# Dielectric relaxation of an ellipsoidal dipolar molecule

A dipolar molecule in a liquid dielectric film turns by rotational Brownian motion, and the lag of its dipole behind an alternating field produces loss. For an elongated molecule the lag depends on the direction of the dipole within the body. This tutorial derives the relaxation times from the shape of the body, in four steps: diffusion of the orientation, viscous friction of an ellipsoid, the prolate spheroid, and dielectric response.

## Premises and conventions

1. The molecule is a rigid ellipsoid with semi-axes $a_1,a_2,a_3$ along the body-fixed unit vectors $\hat e_1,\hat e_2,\hat e_3$. Its dipole $\boldsymbol\mu=\sum_i\mu_i\hat e_i$ is fixed in the body.
2. The surrounding liquid is an unbounded, incompressible Newtonian continuum of viscosity $\eta$. It sticks to the surface and obeys the Stokes equations, without inertia.
3. The inertia of the molecule is neglected as well. Its rotation is Brownian, with diffusion coefficients given by the Einstein relation $D_i=k_BT/\zeta_i$. Here $\zeta_i$ is the torque per unit angular velocity about axis $i$.
4. The dipolar molecules are dilute and mutually uncorrelated. The field $E$ acting on each is weak and is a fixed real multiple of the applied field.

Angle brackets $\langle\cdots\rangle$ denote thermal averages. An overbar denotes a uniform average over the directions of a unit vector. Fields vary as $e^{i\omega t}$, and the susceptibility is written $\chi=\chi'-i\chi''$, so that loss means $\chi''>0$.

## Step 1: decay of the orientation

The three mirror planes of the ellipsoid make the friction tensor diagonal in the body axes and exclude coupling between rotation and translation. In a short time $\Delta t$ the body therefore turns by a small vector $\boldsymbol\varphi=\sum_i\varphi_i\hat e_i$ with

$$\langle\varphi_i\rangle=0,\qquad \langle\varphi_i\varphi_j\rangle=2D_i\,\delta_{ij}\,\Delta t .$$

The increments are independent of the past. To second order, a rotation changes $\hat e_1$ by

$$\Delta\hat e_1=\boldsymbol\varphi\times\hat e_1+\tfrac12\,\boldsymbol\varphi\times(\boldsymbol\varphi\times\hat e_1).$$

The first term averages to zero. The second follows from $\boldsymbol\varphi\times(\boldsymbol\varphi\times\hat e_1)=\boldsymbol\varphi\,\varphi_1-\varphi^2\hat e_1$:

$$\langle\Delta\hat e_1\rangle=\tfrac12\left[2D_1-2(D_1+D_2+D_3)\right]\Delta t\,\hat e_1=-(D_2+D_3)\,\Delta t\,\hat e_1 .$$

Rotation about $\hat e_1$ itself leaves $\hat e_1$ in place, which is why $D_1$ cancels. As $\Delta t\to0$, the mean of $\hat e_1(t)$ for a given initial orientation obeys a first-order decay law, with the solution $\hat e_1(0)\,e^{-(D_2+D_3)t}$. The other axes follow by cyclic exchange.

Since $\hat e_i(0)\cdot\hat e_j(0)=\delta_{ij}$, the cross terms vanish in the dipole correlation function:

$$C(t)=\frac{\langle\boldsymbol\mu(t)\cdot\boldsymbol\mu(0)\rangle}{\mu^2}=\sum_i\frac{\mu_i^2}{\mu^2}\,e^{-t/\tau_i},\qquad \frac1{\tau_i}=D_j+D_k,$$

where $i,j,k$ are all different.

## Step 2: friction of the ellipsoid

### A trial force layer

Let $\Lambda=\mathrm{diag}(a_1,a_2,a_3)$. The points $\mathbf x'=\Lambda\mathbf u$, with $\mathbf u$ on the unit sphere, form the surface of the ellipsoid. For the calculation, fill the interior with the same liquid. Let each element $d\Omega_u/4\pi$ of the unit sphere carry the force $g\,\hat e_3\times\mathbf x'\,d\Omega_u/4\pi$ on the liquid, where $g$ is a constant. If the liquid inside then rotates rigidly about $\hat e_3$, the layer reproduces the flow around the rotating body.

With the Fourier convention $\mathbf f(\mathbf x)=\int\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf x}\,\hat{\mathbf f}(\mathbf k)$, the Stokes equations give

$$\hat{\mathbf v}(\mathbf k)=\frac1{\eta k^2}\left(1-\frac{\mathbf k\mathbf k}{k^2}\right)\hat{\mathbf f}(\mathbf k).$$

The bracket removes the component along $\mathbf k$, as incompressibility requires.

Write $\Lambda\mathbf k=q\,\mathbf n$ with $|\mathbf n|=1$. By symmetry about $\mathbf n$,

$$\overline{\mathbf u\,e^{-iq\mathbf n\cdot\mathbf u}}=\frac{\mathbf n}{2}\int_{-1}^{1}t\,e^{-iqt}\,dt=-i\,\mathbf n\,J(q),\qquad J(q)=\int_0^1 t\sin(qt)\,dt .$$

The force layer therefore has the transform $\hat{\mathbf f}=-i\,g\,J(q)\,\hat e_3\times\Lambda\mathbf n$.

### Velocity inside

Set $\boldsymbol\kappa=\Lambda^{-1}\mathbf n$, so that $\mathbf k=q\boldsymbol\kappa$ and $d^3k=q^2\,dq\,d\Omega_n/(a_1a_2a_3)$. For an interior point $\mathbf x$, the number $s=\boldsymbol\kappa\cdot\mathbf x=\mathbf n\cdot\Lambda^{-1}\mathbf x$ satisfies $|s|<1$. The factors $q^2$ cancel, and

$$\mathbf v(\mathbf x)=\frac{-ig}{(2\pi)^3\eta a_1a_2a_3}\int d\Omega_n\,\frac1{\kappa^2}\left(1-\frac{\boldsymbol\kappa\boldsymbol\kappa}{\kappa^2}\right)(\hat e_3\times\Lambda\mathbf n)\int_0^\infty J(q)\,e^{iqs}\,dq .$$

The vector factor is odd in $\mathbf n$, so the part $i\sin(qs)$ of the exponential survives and the cosine part drops out. $J(q)$ is the sine transform of the function that equals $t$ for $0<t<1$ and zero beyond. Inversion of the sine transform gives

$$\int_0^\infty J(q)\sin(qs)\,dq=\frac{\pi}{2}\,s\qquad(|s|<1).$$

With the unit vector $\boldsymbol\nu=\boldsymbol\kappa/\kappa$ and $\Lambda\mathbf n=\Lambda^2\boldsymbol\kappa$, the velocity becomes

$$\mathbf v(\mathbf x)=\frac{g}{4\pi\eta a_1a_2a_3}\;\overline{(1-\boldsymbol\nu\boldsymbol\nu)\,(\hat e_3\times\Lambda^2\boldsymbol\nu)\,(\boldsymbol\nu\cdot\mathbf x)} .$$

It is linear in $\mathbf x$. Define the shape averages

$$N_i=\overline{\nu_i^2},\qquad Q=\overline{\nu_1^2\nu_2^2},\qquad N_1+N_2+N_3=1 .$$

Averages of terms odd in any component of $\mathbf n$ vanish. The components are then

$$v_1=-\frac{g\,x_2}{4\pi\eta a_1a_2a_3}\left[a_2^2N_2+(a_1^2-a_2^2)Q\right],$$

$$v_2=\frac{g\,x_1}{4\pi\eta a_1a_2a_3}\left[a_1^2N_1-(a_1^2-a_2^2)Q\right],\qquad v_3=0 .$$

### Why the two brackets agree

A uniform average over the sphere does not change under rotation. Hence $\overline{(n_1\partial_{n_2}-n_2\partial_{n_1})h}=0$ for any smooth function $h$. Choose $h=n_1n_2/\kappa^2$ with $\kappa^2=\sum_i n_i^2/a_i^2$. Differentiating and inserting $n_i^2=a_i^2\kappa^2\nu_i^2$ gives

$$a_1^2N_1-a_2^2N_2=2(a_1^2-a_2^2)\,Q .$$

Both brackets therefore equal $(a_1^2N_1+a_2^2N_2)/2$. The interior rotates rigidly, $\mathbf v=\Omega\,\hat e_3\times\mathbf x$, with

$$\Omega=\frac{g\,(a_1^2N_1+a_2^2N_2)}{8\pi\eta a_1a_2a_3}.$$

The velocity of a force layer is continuous across the surface, so the outer liquid meets the no-slip condition. The total force is zero and the flow decays at large distance. By uniqueness of the exterior Stokes solution, this is the flow around the rotating molecule.

### Torque and diffusion coefficients

The interior liquid has no viscous stress and a uniform pressure, so it takes up no torque. The torque on the outer liquid is that of the whole layer. Since $\overline{u_i^2}=1/3$,

$$M=g\,\overline{x_1'^2+x_2'^2}=\frac g3\,(a_1^2+a_2^2).$$

Division by $\Omega$ gives

$$\zeta_3=\frac{8\pi\eta a_1a_2a_3}{3}\;\frac{a_1^2+a_2^2}{a_1^2N_1+a_2^2N_2},$$

and cyclic exchange gives $\zeta_1$ and $\zeta_2$. For a sphere of radius $R$, symmetry requires $N_i=1/3$, hence $\zeta=8\pi\eta R^3$.

## Step 3: the prolate spheroid

Let the symmetry axis be $\hat e_3$, with $a_3=a$, $a_1=a_2=b$ and $p=a/b>1$. The sphere of equal volume has $R^3=ab^2$ and

$$D_0=\frac{k_BT}{8\pi\eta ab^2}.$$

Write $N_\parallel=N_3$ and $N_\perp=N_1=N_2=(1-N_\parallel)/2$. With $x=n_3$, which is uniformly distributed,

$$N_\parallel=\int_0^1\frac{x^2\,dx}{p^2-(p^2-1)x^2}=\frac1{p^2-1}\left[p^2\int_0^1\frac{dx}{p^2-(p^2-1)x^2}-1\right].$$

The remaining integral is

$$\frac{1}{p\sqrt{p^2-1}}\,\operatorname{artanh}\frac{\sqrt{p^2-1}}{p}=\frac Sp,\qquad S=\frac{\ln\left(p+\sqrt{p^2-1}\right)}{\sqrt{p^2-1}},$$

because $(p+\sqrt{p^2-1})(p-\sqrt{p^2-1})=1$. Therefore

$$N_\parallel=\frac{pS-1}{p^2-1},\qquad N_\perp=\frac{p(p-S)}{2(p^2-1)}.$$

Let $D_\parallel$ describe rotation about the symmetry axis and $D_\perp$ rotation about a transverse axis. The friction formula and the Einstein relation give

$$\frac{D_\parallel}{D_0}=3N_\perp=\frac{3p(p-S)}{2(p^2-1)},$$

$$\frac{D_\perp}{D_0}=\frac{3(p^2N_\parallel+N_\perp)}{p^2+1}=\frac{3p\left[(2p^2-1)S-p\right]}{2(p^4-1)} .$$

These are Perrin's coefficients for a prolate body. Step 1 gives a single time for a dipole along the symmetry axis and for a dipole across it:

$$\tau_\parallel=\frac1{2D_\perp}\quad\text{(dipole along the symmetry axis)},$$

$$\tau_\perp=\frac1{D_\parallel+D_\perp}\quad\text{(dipole across it)}.$$

The subscript on $\tau$ names the direction of the dipole; the subscript on $D$ names the axis of rotation. An axial dipole is turned by the two transverse rotations, so $D_\parallel$ does not enter $\tau_\parallel$.

Elongation strongly slows the relaxation of an axial dipole, while the time of a dipole across the axis stays much closer to that of the sphere. The plot shows both times against the axis ratio $p$, in units of the time $1/(2D_0)$ of the sphere of equal volume, with volume, temperature and viscosity held fixed.

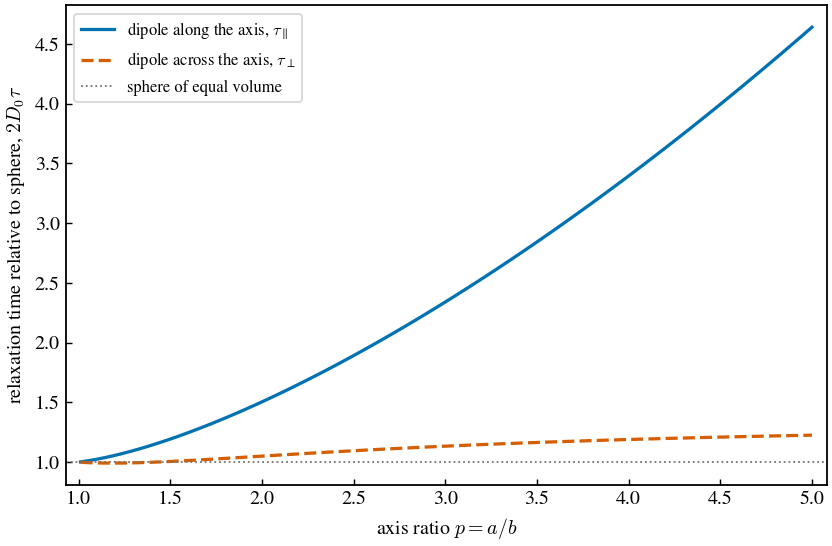

## Step 4: from correlation to loss

Suppose a constant field has acted for a long time and is switched off at $t=0$. To first order in $E$, the initial orientations carry the Boltzmann weight $1+\boldsymbol\mu(0)\cdot\mathbf E/k_BT$. In an isotropic liquid the mean dipole along the field is then

$$\langle\mu_E(t)\rangle=\frac{\mu^2E}{3k_BT}\,C(t).$$

Superposition of such steps makes $-dC/dt$ the normalised response to a short pulse. With $\chi_0$ the static orientational susceptibility,

$$\frac{\chi(\omega)}{\chi_0}=\int_0^\infty\left(-\frac{dC}{dt}\right)e^{-i\omega t}\,dt=\sum_i\frac{\mu_i^2}{\mu^2}\,\frac1{1+i\omega\tau_i}.$$

The normalised loss is minus the imaginary part:

$$\frac{\chi''(\omega)}{\chi_0}=\sum_i\frac{\mu_i^2}{\mu^2}\,\frac{\omega\tau_i}{1+\omega^2\tau_i^2}.$$

For a single relaxation time $\tau$, the inequality $(1-\omega\tau)^2\ge0$ shows that the loss is at most $\chi_0/2$. This value is reached at $\omega\tau=1$, so the peak frequency is $f_{\rm p}=1/(2\pi\tau)$.

## Numerical illustration: 4-bromobiphenyl in a liquid dielectric film

Consider 4-bromobiphenyl dissolved in the liquid film of a model spin-on dielectric before cure, at 300 K. The molecule is modelled as a prolate spheroid with assumed semi-axes $a=$ 0.6 nm and $b=$ 0.3 nm, hence $p=$ 2.0. Its dipole is assumed to lie along the long axis, and the liquid has an assumed viscosity of 0.002 Pa s. The results below belong to this model.

The shape function is $S=$ 0.7603. It gives $D_\parallel/D_0=$ 1.24 and $D_\perp/D_0=$ 0.664. The sphere of equal volume has $D_0=$ 1.53 × 10⁹ s⁻¹, so $D_\perp=$ 1.01 × 10⁹ s⁻¹. The table compares the axial dipole with a dipole across the same body and with the sphere, for which $\tau=1/(2D_0)$.

| Body and dipole | $\tau$ (ps) | $f_{\rm p}$ (Hz) |
|---|---:|---:|
| Sphere of equal volume | 328 | 4.86 × 10⁸ |
| Spheroid, dipole across the axis | 344 | 4.62 × 10⁸ |
| Spheroid, dipole along the axis | 493 | 3.23 × 10⁸ |

At an operating frequency of 10⁹ Hz, the normalised loss $\chi''/\chi_0$ is 0.292 for the axial dipole and 0.393 for the sphere. Elongation at fixed volume multiplies the relaxation time of the model molecule by 1.50. Its loss peak moves to a lower frequency, and the loss at this operating frequency, which lies above both peaks, is reduced.